# Length of the loop-end zone after successive spacer generations

A spacer formed on a mandrel wraps around the mandrel's end, so the two lines that it leaves along the flanks are joined by a loop. Each further spacer generation doubles the number of these loops. This page derives the radius of every loop after $N$ generations, the length of the zone in which the lines are curved, and the shortest cut window that removes this zone when the placement errors are bounded. The cases $N=1$, $2$ and $3$ are double, quadruple and octuple patterning.

## 1. Premises and conventions

The coordinate $x$ runs along the lines and increases from the body of the mandrel towards its tip. The coordinate $y$ runs across the lines. "Inside the tip" means at smaller $x$ than the tip, and "beyond the tip" means at larger $x$. A sum without terms is zero.

**P1. Plan view.** Every feature has vertical walls and is described by its footprint in the $(x,y)$ plane. A footprint includes its edges.

**P2. Mandrels.** The mandrels are parallel lines of width $m$, repeated along $y$ with pitch $P>m$, and their tips are aligned. The reference mandrel is centred on $y=0$, is straight for all $x\le 0$, and ends in a semicircle of radius $m/2$ centred on the origin. Its tip is therefore at $x=m/2$. We call $x=0$ the *base plane*.

**P3. Conformal spacers.** Step $k$, with $k=1,\dots,N$, starts from a template. A conformal deposition and a directional etch-back leave spacer material at those points outside the template whose distance from it is at most $s_k$. The thickness $s_k>0$ is the same on straight, convex and concave walls.

**P4. Template removal.** Each step ends with the complete removal of its template, which leaves the new spacer unchanged. That spacer is *generation* $k$ and is the template of step $k+1$. The mandrels are generation $0$, and we write $s_0=m$, so that $s_k$ is the line width of generation $k$ for every $k$.

**P5. Open gaps.** Spacers that grow towards each other from facing walls do not meet. Section 5 turns this premise into inequalities for $P$, $m$ and the $s_k$.

**P6. Cut.** After step $N$, a cut window removes all material with $x_1\le x\le x_2$, at every $y$, and leaves the rest unchanged.

The *loop-end zone* is defined as the smallest closed interval of $x$ that contains all curved edges of generation $N$. Its length is $L$.

## 2. One coordinate for flanks and ends

Premise P3 is a statement about distances, so we describe the pattern by a distance. Define the *spine* of the reference mandrel as the half-line $y=0$, $x\le 0$. For a point $Q=(x,y)$, call the nearest point of the spine its *foot*. If $x\le 0$, the foot is $(x,0)$. If $x>0$, the squared distance to a spine point $(x',0)$ is $(x-x')^2+y^2$, which for $x'\le 0$ is smallest at $x'=0$, so the foot is the origin. The distance from $Q$ to the spine is thus

$$
\rho(x,y)=
\begin{cases}
|y|, & x\le 0,\\
\sqrt{x^2+y^2}, & x>0.
\end{cases}
\tag{1}
$$

A contour $\rho=r$ with $r>0$ consists of the two half-lines $y=\pm r$, $x\le 0$, joined by a semicircle of radius $r$ about the origin. Define the *band*

$$
B[a,b]=\{\,Q : a\le\rho(Q)\le b\,\},\qquad 0\le a<b .
\tag{2}
$$

By P2 the mandrel is $B[0,m/2]$. A band with $a>0$ is a loop: two straight lines of width $b-a$, joined by half of an annulus with inner radius $a$ and outer radius $b$.

**Distance to a band.** For a point $Q$ outside the band,

$$
\operatorname{dist}\bigl(Q,B[a,b]\bigr)=
\begin{cases}
\rho(Q)-b, & \rho(Q)>b,\\
a-\rho(Q), & \rho(Q)<a.
\end{cases}
\tag{3}
$$

To prove this, we show that no point of the band is closer than the stated value and that one point lies at that distance.

For the lower bound, take any two points $Q$ and $Q'$, and let $F'$ be the foot of $Q'$. The distance from $Q$ to the spine cannot exceed its distance to the particular spine point $F'$. The triangle inequality then gives

$$
\rho(Q)\le |QF'|\le |QQ'|+\rho(Q').
$$

Exchanging the two points gives the same inequality with $Q$ and $Q'$ swapped, and together they read

$$
|QQ'|\ge|\rho(Q)-\rho(Q')| .
\tag{4}
$$

If $Q'$ belongs to the band, $\rho(Q')$ lies between $a$ and $b$. The right side of (4) is then at least $\rho(Q)-b$ for a point $Q$ with $\rho(Q)>b$, and at least $a-\rho(Q)$ for a point with $\rho(Q)<a$.

To reach the bound, draw the ray that starts at the foot of $Q$ and passes through $Q$. If $Q$ lies on the spine, take the ray in the direction of increasing $y$. For $x\le 0$ the ray is perpendicular to the spine, and for $x>0$ it is a radial ray from the origin. In both cases all its points have the same foot, so $\rho$ equals the distance travelled along the ray. The ray meets the contour $\rho=b$ at a distance $|\rho(Q)-b|$ from $Q$, and the contour $\rho=a$ at a distance $|a-\rho(Q)|$. These points belong to the band, which proves (3).

## 3. All arcs are concentric

**First step.** Every point outside the mandrel has $\rho>m/2$, and by (3) its distance from the mandrel is $\rho-m/2$. Premise P3 keeps the points for which this distance is at most $s_1$, and P4 removes the mandrel. Hence

$$
B[0,m/2]\;\longrightarrow\;B[m/2,\;m/2+s_1].
\tag{5}
$$

Generation 1 has one loop per mandrel.

**Later steps.** A loop $B[a,b]$ has an outer wall and an inner wall, and P3 applies to both. By (3), the spacer on the outer wall consists of the points with $0\le\rho-b\le s_k$. The spacer on the inner wall consists of the points with $0\le a-\rho\le s_k$. The two straight arms of the loop face each other across a distance $2a$, so P5 requires $a>s_k$. After the template is removed,

$$
B[a,b]\;\longrightarrow\;B[a-s_k,\;a]\;\cup\;B[b,\;b+s_k].
\tag{6}
$$

One loop has become two loops, each of width $s_k$.

**Several loops.** The distance from a point to a union of loops is the smallest of its distances to the individual loops. A point is therefore within $s_k$ of the whole template when it is within $s_k$ of at least one loop. By P5 the spacers of different loops do not meet, whether those loops come from the same mandrel or from neighbouring ones. Rule (6) can thus be applied to each loop separately.

**Induction.** Generation 1 is a band by (5). If generation $k-1$ is a union of bands about the spine, then by (6) so is generation $k$, with twice as many members. Generation $N$ therefore consists of $2^{N-1}$ loops per mandrel, which give $2^N$ straight lines per pitch $P$. Every edge of every loop is a contour of the same function $\rho$. It follows that all curved edges belonging to one mandrel are semicircles about one point, the centre of the original mandrel end, and that all of them join their straight continuations in the base plane.

## 4. Radii of the loops

Describe a loop by its mid-radius $c=(a+b)/2$. A loop of generation $k-1$ has its edges at $c\pm s_{k-1}/2$. By (6), the middle of each new loop lies a further $s_k/2$ away from one of these edges. The two new mid-radii are therefore $c\pm d_k$, where

$$
d_k=\frac{s_{k-1}+s_k}{2}.
\tag{7}
$$

By (5), the loop of generation 1 has the mid-radius $m/2+s_1/2$, which is $d_1$ because $s_0=m$. Applying the splitting for $k=2,\dots,N$ gives the mid-radii of generation $N$:

$$
c=d_1+\sum_{k=2}^{N}\sigma_k d_k,\qquad \sigma_k=\pm1 .
\tag{8}
$$

The sign $\sigma_k$ records whether step $k$ took the outer wall ($+1$) or the inner wall ($-1$). Each of the $2^{N-1}$ choices of signs labels one loop, with edges at $c\pm s_N/2$.

All $d_k$ are positive, so the outermost loop is the one with all signs positive. Its outer radius is

$$
R_N=\sum_{k=1}^{N}d_k+\frac{s_N}{2}.
$$

In the sum of the $d_k$, each of $s_1,\dots,s_{N-1}$ appears twice with weight $1/2$, while $s_0$ and $s_N$ appear once each. The extra term $s_N/2$ completes the weight of $s_N$, and so

$$
R_N=\frac m2+\sum_{k=1}^{N}s_k .
\tag{9}
$$

The innermost loop has all signs negative. Its inner radius is

$$
r_N=d_1-\sum_{k=2}^{N}d_k-\frac{s_N}{2}=2d_1-R_N .
$$

Inserting $2d_1=m+s_1$ and (9) gives

$$
r_N=\frac m2-\sum_{k=2}^{N}s_k .
\tag{10}
$$

The thickness $s_1$ appears in (9) and is absent from (10). The first spacer grows outwards from a solid mandrel, and inward growth starts in step 2, after the mandrel has been removed.

## 5. Conditions for the gaps to stay open

Consider a cross-section through the straight part, at $x<0$. A step does two things to it. The deposition narrows every existing gap by $2s_k$, because a spacer forms on each of the two walls. The removal of the template then opens new gaps, whose width is the template's line width $s_{k-1}$.

The gap between neighbouring mandrels starts with the width $P-m$ and is narrowed in all $N$ steps. Its final width is

$$
G_0=P-m-2\sum_{k=1}^{N}s_k=P-2R_N .
\tag{11}
$$

A gap opened at the end of step $j$ starts with the width $s_{j-1}$ and is narrowed in steps $j+1$ to $N$. Its final width is

$$
G_j=s_{j-1}-2\sum_{k=j+1}^{N}s_k,\qquad j=1,\dots,N .
\tag{12}
$$

For $j=1$, comparison with (10) gives $G_1=2r_N$: this is the gap between the two arms of the innermost loop. Each pitch contains one gap of width $G_0$ and $2^{j-1}$ gaps of width $G_j$, one for each line of generation $j-1$. The total is $1+(2^N-1)=2^N$ gaps, equal to the number of lines.

The curved part adds no further condition. By (3), two loops about the same spine have the same separation along their arcs as along their straight arms. The innermost arc keeps a positive radius when $G_1>0$. The loops of one mandrel lie within $|y|\le R_N$, so they stay clear of those of the next mandrel when $G_0>0$.

Once opened, a gap becomes narrower with each step. If its final width is positive, its width was positive at every earlier stage. Premise P5 is therefore equivalent to

$$
G_j>0\qquad\text{for } j=0,1,\dots,N .
\tag{13}
$$

## 6. Length of the loop-end zone

An edge of radius $r$ is straight for $x\le 0$. Its curved part is

$$
(x,y)=(r\cos\theta,\;r\sin\theta),\qquad -\frac{\pi}{2}\le\theta\le\frac{\pi}{2},
$$

which has curvature $1/r$ and covers the interval $0\le x\le r$. The intervals of all edges start at the base plane, so each is contained in the interval of the edge with the largest radius. The loop-end zone is therefore $0\le x\le R_N$.

To refer the zone to the mandrel tip, introduce $\xi=x-m/2$. With (9), the zone and its length are

$$
\boxed{\;-\frac m2\le\xi\le\sum_{k=1}^{N}s_k,\qquad L=\frac m2+\sum_{k=1}^{N}s_k\;}
\tag{14}
$$

Under P1 to P5, the curved zone extends from $m/2$ inside the mandrel tip to $s_1+\dots+s_N$ beyond it. Three consequences follow.

- The inner boundary is the base plane for every $N$. Adding a generation to a given stack leaves this boundary in place and moves the outer boundary outwards by the new spacer thickness.
- On the axis $y=0$, the first material is met at $x=r_N$, which by (10) is $s_2+\dots+s_N$ inside the tip. The zone begins a distance $r_N$ further inside, because the arms of each loop start to bend at the base plane.
- Equation (11) gives the length in a second form:

$$
L=\frac{P-G_0}{2}.
\tag{15}
$$

Since $G_0>0$, the zone is shorter than half the mandrel pitch for every stack that satisfies (13).

## 7. Stacks that give a uniform final pitch

Now require final lines of width $w$ separated by equal gaps of width $g>0$, so that the final pitch is $p=w+g$. The conditions are $s_N=w$ and $G_j=g$ for all $j$.

For $j=N$, equation (12) reads $G_N=s_{N-1}$. Hence $s_{N-1}=g$ and $s_{N-1}+s_N=p$. For $1\le j\le N-1$, subtracting two successive equations (12) gives

$$
G_j-G_{j+1}=s_{j-1}-s_j-2s_{j+1}=0 .
$$

Adding $2s_j+2s_{j+1}$ to both sides turns this into

$$
s_{j-1}+s_j=2\,(s_j+s_{j+1}).
$$

The sum of two successive widths thus doubles with each step back towards the mandrel. Starting from the value $p$ at the last step,

$$
s_{k-1}+s_k=2^{N-k}p,\qquad k=1,\dots,N .
\tag{16}
$$

The remaining condition is $G_0=G_1$. From (11) and (12), $G_0-G_1=P-2(m+s_1)$, and (16) with $k=1$ then gives

$$
P=2^N p .
\tag{17}
$$

To solve (16), note that the sequence $2^{N-k}p/3$ satisfies it, because $2^{N-k+1}+2^{N-k}=3\cdot 2^{N-k}$. The difference between any other solution and this one has successive terms that add to zero, so it keeps its magnitude and alternates in sign. The condition $s_N=w$ fixes that difference as $w-p/3$ at $k=N$. Therefore

$$
s_k=\frac{2^{N-k}\,p}{3}+(-1)^{N-k}\left(w-\frac p3\right),\qquad k=0,\dots,N ,
\tag{18}
$$

where $k=0$ gives the mandrel width. All these widths are positive for $0<w<p$: the last two are $w$ and $g$, and each earlier one follows from $s_{j-1}=s_j+2s_{j+1}$. Condition (13) holds because every gap equals $g$.

The innermost radius is $r_N=G_1/2=g/2$, and successive loops are one pitch apart. Numbering the loops outwards, their inner and outer radii are

$$
a_i=\frac g2+(i-1)\,p,\qquad b_i=a_i+w,\qquad i=1,\dots,2^{N-1}.
\tag{19}
$$

Setting $G_0=g$ in (15) gives the zone length of a uniform array:

$$
L=\frac{P-g}{2}=2^{N-1}p-\frac{p-w}{2}.
\tag{20}
$$

Because $0<g<p$, this length lies between $(1-2^{-N})P/2$ and $P/2$. At a fixed mandrel pitch, each added generation halves the final pitch, while both bounds on the zone length stay at or below $P/2$ and the lower one rises towards it. Measured in final pitches, the length is $L/p=2^{N-1}-g/(2p)$.

The distance between the zone length and its limit $P/2$ halves with each added generation at a given $w/p$, as the plot of (20) shows for $N=1$, $2$ and $3$ at a fixed mandrel pitch $P$ = 80 nm. This distance is $g/2$, so all three curves rise linearly towards $P/2$ as the final lines widen and the gaps close.

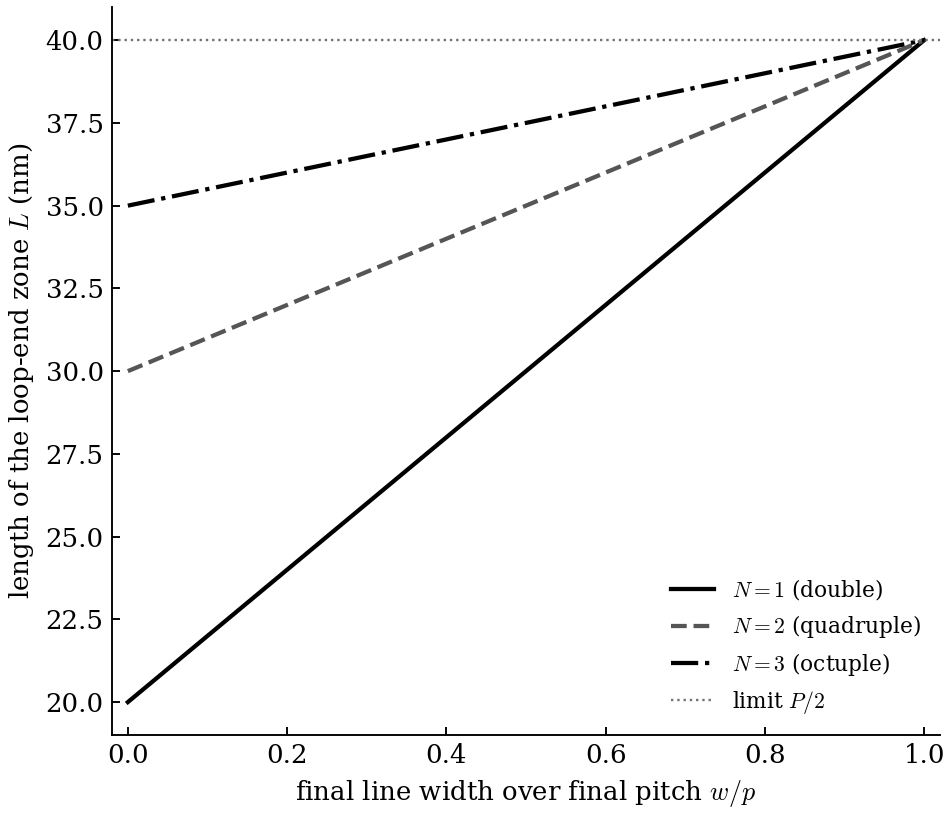

## 8. The cut window

### Without errors

Call the trim *complete* if no material remains at $x>0$, so that all remaining lines are straight and separate. The outer edge of the outermost loop has a point at every $x$ between $0$ and $L$, and no material lies beyond $L$. By P6, the necessary and sufficient conditions for a complete trim are

$$
x_1\le 0,\qquad x_2\ge L .
\tag{21}
$$

The shortest such window has the length $L$. A window that violates one of the two conditions leaves material whose shape follows from the semicircles.

**Window starting beyond the base plane.** Let $x_2\ge L$ and $0<x_1<r_N$. Every loop crosses the axis at $x\ge r_N$, so every loop is opened, but the line ends keep a curved portion. The inner edge of the innermost loop obeys $x^2+y^2=r_N^2$. At the cut, its two arms are therefore separated by

$$
G_{\mathrm{end}}=2\sqrt{r_N^2-x_1^2}<G_1 .
\tag{22}
$$

If instead $x_1>r_N$, the whole inner edge of that loop survives, and its two lines remain joined.

**Window ending inside the zone.** Let $x_1\le 0$ and $0<x_2<L$. The lines are separated, but a part of the outermost loop remains beyond the window. Its outer edge obeys $x^2+y^2=L^2$, so the fragment extends over a distance across the lines of

$$
Y=2\sqrt{L^2-x_2^2}.
\tag{23}
$$

### With bounded errors

From here on, $m$, $s_k$, $L$, $x_1$ and $x_2$ denote nominal values. We add one premise.

**P7. Errors.** The mandrel edge is displaced uniformly along its outward normal by $\delta_0$, with $|\delta_0|\le e_0$. The thickness of spacer $k$ is $s_k+\delta_k$, with $|\delta_k|\le e_k$. The window is shifted along $x$ relative to the actual base plane by an overlay error $u$, with $|u|\le\Delta$. Its two edges have further errors $v_1$ and $v_2$, each of magnitude at most $e_c$. Every combination of values within these bounds is allowed, and P1 to P6 hold for each.

The displaced mandrel is $B[0,\,m/2+\delta_0]$, a band about the same spine. The derivation of (14) applies to it with the actual thicknesses. The zone still starts at $x=0$, and it ends at $L+\delta_0+\dots+\delta_N$. The largest outward displacement of this boundary is

$$
E=\sum_{k=0}^{N}e_k .
\tag{24}
$$

In (11) and (12), each $\delta_k$ enters a gap width with a coefficient of magnitude at most 2. No gap shrinks by more than $2E$, so a sufficient condition for P5 to hold throughout the error range is that every nominal $G_j$ exceeds $2E$.

Applied to the actual positions, the conditions (21) become

$$
x_1+u+v_1\le 0,\qquad x_2+u+v_2\ge L+\sum_{k=0}^{N}\delta_k .
$$

The first is hardest to satisfy for $u=\Delta$ and $v_1=e_c$. The second is hardest to satisfy for $u=-\Delta$, $v_2=-e_c$ and $\delta_k=e_k$ for all $k$. One nominal window has to serve in both cases, so the trim is complete for all allowed errors when

$$
x_1\le-(\Delta+e_c),\qquad x_2\ge L+E+\Delta+e_c .
\tag{25}
$$

Taking equality in both gives the shortest nominal window:

$$
W=L+E+2(\Delta+e_c).
\tag{26}
$$

The two margins differ by $E$. Errors of mandrel width and spacer thickness move the outer boundary of the zone and leave the base plane in place, whereas the errors of the window act at both ends.

## 9. Numerical illustration: octuple patterning

Take mandrels at a pitch $P$ = 80 nm and $N$ = 3 spacer generations, with a final line width $w$ = 5 nm. The final pitch $p$ = 10 nm satisfies (17), and the final gap is $g$ = 5.0 nm.

**Stack.** Equation (18) gives

- mandrel width $m=3p-w$ = 25.0 nm,
- first spacer $s_1=p+w$ = 15.0 nm,
- second spacer $s_2=p-w$ = 5.0 nm,
- third spacer $s_3=w$ = 5.0 nm.

Inserted in (11) and (12), these widths give the same value, 5.0 nm, for $G_0$, $G_1$, $G_2$ and $G_3$. Condition (13) is met.

**Loops.** Rules (5) and (6) give the following radii, with the loops of each generation numbered outwards. The last four rows agree with (19).

| Generation | Loop | Inner radius (nm) | Outer radius (nm) |
|---|---|---|---|
| 1 | 1 | 12.5 | 27.5 |
| 2 | 1 | 7.5 | 12.5 |
| 2 | 2 | 27.5 | 32.5 |
| 3 | 1 | 2.5 | 7.5 |
| 3 | 2 | 12.5 | 17.5 |
| 3 | 3 | 22.5 | 27.5 |
| 3 | 4 | 32.5 | 37.5 |

**Zone.** By (14), the zone extends from 12.5 nm inside the mandrel tip to 25.0 nm beyond it. Its length is $L$ = **37.5 nm**, or 3.75 final pitches, in agreement with (20). The innermost loop has an outer radius smaller than $m/2$, so a window that started at the mandrel tip would leave this loop intact.

**Overlay.** Assume, as a parameter of the model, an overlay bound $\Delta$ = 3 nm. Consider first a window of length $L$ placed on the zone without margin, with no other error. A shift by $+\Delta$ puts its inner edge beyond $r_3$ = 2.5 nm, so the innermost pair of lines remains joined. A shift by $-\Delta$ separates all lines but leaves a fragment of the outermost loop, which by (23) spans $Y$ = 29.4 nm across the lines.

**Window with margins.** Assume further a window-edge bound $e_c$ = 1 nm, a mandrel-edge bound $e_0$ = 0.5 nm, and a thickness bound of 0.2 nm for each of the three spacers. Equation (24) gives $E$ = 1.1 nm. Since $2E$ is smaller than $g$, all gaps stay open throughout the error range. By (25), the window needs a margin of 4.0 nm at its inner edge and 5.1 nm at its outer edge. It then runs from 16.5 nm inside the nominal mandrel tip to 30.1 nm beyond it. For these assumed bounds, (26) gives the shortest window that trims the loop ends completely as $W$ = **46.6 nm**.